Phase lag of SiO when silicon is oxidised by a chopped O₂ beam

A Si(111) surface at 900 °C receives an O₂ beam chopped at f = 100 Hz and releases SiO. The delay between the two fluxes carries information about the surface steps. This guide works it out with two surface populations and a square chopper. At each "Predict", cover the lines below and commit to an answer before reading on.

1. The premises

Each O₂ molecule that sticks supplies two oxygen atoms in a first surface state. An atom passes to a second state with rate constant k₁, and from there leaves as SiO with rate constant k₂:

O₂(g) → 2 O(state 1)
O(state 1) → O(state 2), rate constant k₁
O(state 2) + Si → SiO(g), rate constant k₂

The sticking probability s, k₁ and k₂ are constant in time and independent of coverage. No oxygen leaves by another path, and no SiO returns. The beam flux F is taken at the surface on arrival and the SiO flux R at the surface on departure, so flight times do not enter.

With N₁ and N₂ the numbers of oxygen atoms per area in the two states,

dN₁/dt = 2sF − k₁N₁
dN₂/dt = k₁N₁ − k₂N₂
R = k₂N₂

Let F₀ be the flux while the chopper is open. Divide each rate by 2sF₀:

g = F/F₀, y = k₁N₁/(2sF₀), r = R/(2sF₀)

The equations become

dy/dt = k₁(g − y)
dr/dt = k₂(y − r)

The sticking probability and the factor 2 have dropped out. Each step makes its output relax towards its input.

The model uses the assumed values k₁ = 2000 s⁻¹ and k₂ = 500 s⁻¹ for the surface at the stated temperature. The numbers below are therefore results of the model, not measured properties of Si(111). The angular frequency is ω = 2πf = 628.3 s⁻¹.

2. The general statement

Predict: if one step multiplies a sinusoidal modulation by a complex factor, what do two steps in sequence do?

They multiply it by the product of their factors. Write the modulated parts of g, y and r as the real parts of ĝe^(iωt), ŷe^(iωt) and r̂e^(iωt). The first equation gives iωŷ = k₁(ĝ − ŷ), and the second has the same form. Hence

ŷ/ĝ = k₁/(k₁ + iω)
r̂/ŷ = k₂/(k₂ + iω)
r̂/ĝ = k₁k₂/[(k₁ + iω)(k₂ + iω)]

Terms left over from the start of the experiment decay, because k₁ and k₂ are positive.

Define the relative amplitude A and the phase lag φ by r̂/ĝ = A e^(−iφ). A positive φ means that SiO comes later than the beam. Since k + iω has modulus (k² + ω²)^(1/2) and argument arctan(ω/k),

A = k₁k₂/[(k₁² + ω²)(k₂² + ω²)]^(1/2)
φ = arctan(ω/k₁) + arctan(ω/k₂)

At ω = 0 the factor is 1, so the means of r and g are equal. A is thus the ratio of fundamental to mean in the SiO flux, divided by the same ratio in the beam.

3. Why two populations are the smallest model

Predict: could one population with a well-chosen rate constant k give the same A and φ?

For one population the factor k/(k + iω) has lag arctan(ω/k) and amplitude k/(k² + ω²)^(1/2). Its amplitude is therefore the cosine of its lag. For two steps, call the separate lags φ₁ and φ₂. Then

A = cos φ₁ cos φ₂
cos φ = cos φ₁ cos φ₂ − sin φ₁ sin φ₂
A − cos φ = sin φ₁ sin φ₂

Both lags lie between 0 and π/2 at finite ω > 0, so the right side is positive. One population cannot match both quantities, and two is the smallest number that shows the result.

4. The chopped beam, solved in time

Now leave sinusoids aside and follow the real waveform. Let the beam open at t = 0, stay open for half a period, and stay closed for the other half. Thus g is 1 and then 0.

Start with the first population. During the open half it relaxes towards 1, and during the closed half towards 0. Requiring that the cycle repeat gives, for 0 < t < 1/(2f),

y(t) = u₁(t), where
uⱼ(t) = 1 − exp(−kⱼt)/(1 + qⱼ)
qⱼ = exp[−kⱼ/(2f)], j = 1, 2

For k₁ ≠ k₂ the second population then gives

r(t) = [k₁u₂(t) − k₂u₁(t)]/(k₁ − k₂)

To check this, differentiate it:

dr/dt = k₁k₂[exp(−k₂t)/(1 + q₂) − exp(−k₁t)/(1 + q₁)]/(k₁ − k₂)

The right side equals k₂(u₁ − r), as required. In the closed half, the value at a time t after closing is 1 − r(t). The two halves join because r at the end of the open half equals 1 − r(0).

Predict: the beam has just opened. Does the SiO flux start to rise at once?

It first keeps falling. Suppose k₁ > k₂. Then q₁ < q₂, and the bracket in dr/dt is negative at t = 0. If k₁ < k₂, the bracket and the denominator both change sign, so the slope is again negative. The physical reason is in dr/dt = k₂(y − r): state 2 is still emptying faster than state 1 refills it.

The bracket vanishes at

t_min = ln[(1 + q₂)/(1 + q₁)]/(k₁ − k₂)

For the model, r is 0.101 at opening and y is 4.54 × 10⁻⁵. The SiO flux reaches its minimum, r = 0.0998, at t_min = 0.0526 ms.

5. From the waveform to amplitude and lag

Predict: is t_min the delay that belongs to the phase lag φ?

It is not. The phase lag belongs to the fundamental sine component of the whole cycle, while t_min marks one point of the waveform. To find the fundamental, use the phase θ = ωt and the ratios κ₁ = k₁/ω and κ₂ = k₂/ω. The beam has the fundamental (2/π) sin θ. Write that of the SiO flux as

S sin θ + C cos θ

Because the closed half is 1 − r, the two halves combine into integrals over the open half:

S = (1/π) ∫₀^π (2r − 1) sin θ dθ
C = (1/π) ∫₀^π (2r − 1) cos θ dθ

The two integrals needed are

∫₀^π e^(−κθ) sin θ dθ = (1 + e^(−πκ))/(1 + κ²)
∫₀^π e^(−κθ) cos θ dθ = κ(1 + e^(−πκ))/(1 + κ²)

In the present notation qⱼ = e^(−πκⱼ). The factors 1 + qⱼ therefore cancel the denominators in uⱼ. With D = (1 + κ₁²)(1 + κ₂²), collecting terms gives

S = (2/π) κ₁κ₂(κ₁κ₂ − 1)/D
C = −(2/π) κ₁κ₂(κ₁ + κ₂)/D

The difference k₁ − k₂ has cancelled, so these expressions also cover k₁ = k₂ by continuity.

Predict: which sign of C means that SiO comes late?

A delayed wave is B sin(θ − φ) = B cos φ sin θ − B sin φ cos θ. Hence S = B cos φ and C = −B sin φ. A lag between 0 and π makes C negative, as found.

For the amplitude, use the identity

(κ₁κ₂ − 1)² + (κ₁ + κ₂)² = D

It gives B = (2/π) κ₁κ₂/D^(1/2). Dividing by the beam amplitude 2/π yields

A = κ₁κ₂/[(1 + κ₁²)(1 + κ₂²)]^(1/2)

Multiplying numerator and denominator by ω² returns the general amplitude. The lag has cosine proportional to κ₁κ₂ − 1 and sine proportional to κ₁ + κ₂, with the same positive factor. These are the components of (κ₁ + i)(κ₂ + i), whose argument is arctan(1/κ₁) + arctan(1/κ₂). This is the general phase lag.

6. The numbers side by side

The first column comes from numerical integration of the chopped waveform r(t). The second comes from the general statement.

Quantity | waveform | general statement
Relative amplitude A | 0.59405 | 0.59405
Phase lag φ, degrees | 68.929 | 68.929

The first step contributes 17.4 degrees to the lag and the second 51.5 degrees. The slower step contributes more, because arctan(ω/k) falls as k grows.

The lag corresponds to a time φ/ω = 1.91 ms, longer than t_min. One population with the same lag would have the amplitude cos φ = 0.360. The excess A − cos φ = 0.235 is the mark of the second step.

7. Reading the rate constants backwards

Predict: do A and φ at one frequency determine which step is faster, the first or the second?

They give the two rate constants but not their order, since exchanging k₁ and k₂ leaves both formulas unchanged. To recover the pair, invert the complex factor:

e^(iφ)/A = 1 − ω²/(k₁k₂) + iω(k₁ + k₂)/(k₁k₂)

The real and imaginary parts give the product P and the sum Σ:

P = k₁k₂ = ω²/(1 − cos φ/A)
Σ = k₁ + k₂ = P sin φ/(Aω)

The rate constants are the roots of k² − Σk + P = 0. Inserting the waveform column of the table, before rounding, returns 2000 s⁻¹ and 500.0 s⁻¹. These are the values put into the model.

8. A last prediction

At which chopping frequency does the SiO fundamental lag by a quarter of a cycle, and what is A there?

A quarter cycle means φ = π/2, so the real part of e^(iφ)/A must vanish. This gives ω² = k₁k₂, or

f = (k₁k₂)^(1/2)/(2π)
A = (k₁k₂)^(1/2)/(k₁ + k₂)

For the model, f = 159 Hz and A = 0.400. Above this frequency φ exceeds π/2, a lag that one population cannot produce. If the two arctangents are combined into arctan[ω(k₁ + k₂)/(k₁k₂ − ω²)], π must then be added to the principal value. Keeping the sum of two arctangents gives the correct lag on both sides.

The quarter-cycle condition ω² = k₁k₂ appears here as a crossing: the lag φ and its two contributions are plotted against the chopping frequency, with k₁ = 2000 s⁻¹ and k₂ = 500 s⁻¹ held fixed. Each step alone stays below a quarter cycle, but their sum passes it at 159 Hz and keeps rising.

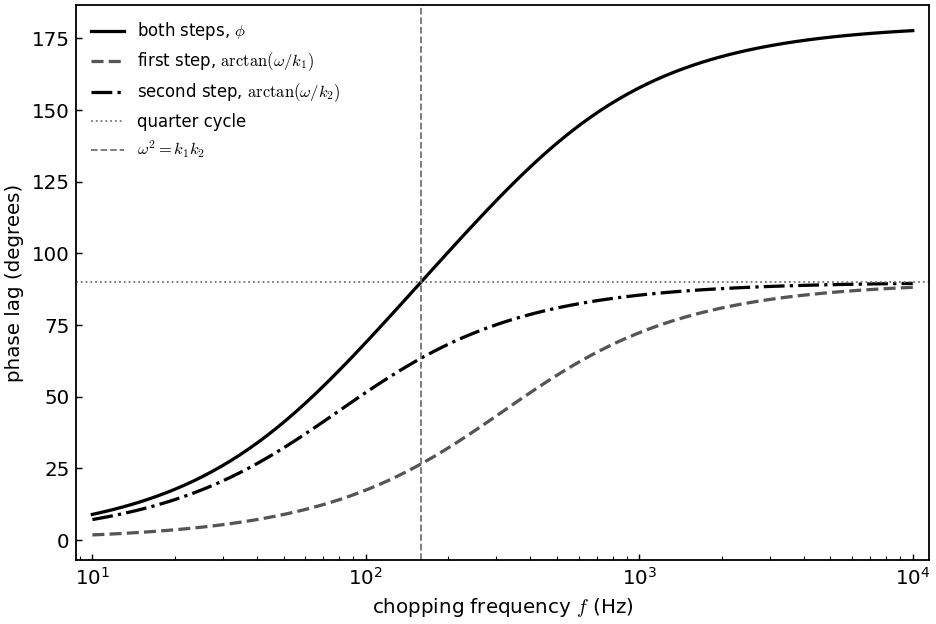

